To remove hydrogen's 1s electron with two photons, each carrying 0.55 of the binding energy $I$, the electron must pass through intermediate p states. The radial amplitude $R_2$ for leaving as a d wave is a sum over all of them, bound and continuum. How much does the continuum contribute? The blue curve keeps only bound states, in a nonrelativistic, lowest-order calculation, so its limit at large $N$ holds the answer.

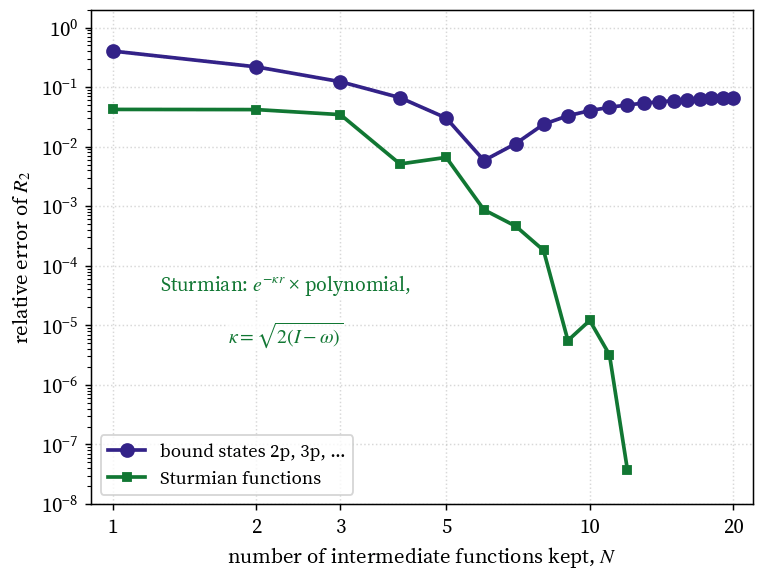

The 2p term alone falls short of the full $R_2$, and each further bound state adds with the same sign. At the blue dip the partial sum crosses the exact value; to the right of it, the error is an overshoot.

Read two points on that side: about $0.040\pm0.002$ at $N=10$ and $0.067\pm0.003$ at $N=20$. For high $n$, each of the two dipole factors falls as $n^{-3/2}$ while the energy denominator levels off. The terms therefore fall as $n^{-3}$, and the part still missing after $N$ terms falls roughly as $1/N^2$. Doubling $N$ leaves a quarter of it, so the limit is

$$0.067+\frac{0.067-0.040}{3}\approx0.076\pm0.005 .$$

The continuum must supply the opposite: **about $-7.6\%$ of $R_2$, with a reading uncertainty of 0.5 percentage points**. Since the rate goes as the amplitude squared, leaving the continuum out makes the d-wave rate too large by $1.076^2-1\approx16\%$.

Now compare this limit with the leftmost green square: a single Sturmian function already does better than the infinite set of bound states. The setting behind this is $\kappa$. In atomic units, with photon energy $\omega$, the intermediate wave has energy $\omega-I$ and an exponential tail $e^{-\kappa r}$, here with $\kappa=\sqrt{2(0.500-0.275)}\approx0.67$. Every bound p state decays more slowly, as $e^{-r/n}$ with $n\ge2$, so the continuum has to cancel the surplus tails. Sturmian functions have the right decay built in, and their polynomials form a complete discrete set: adding more of them brings in the continuum's contribution too.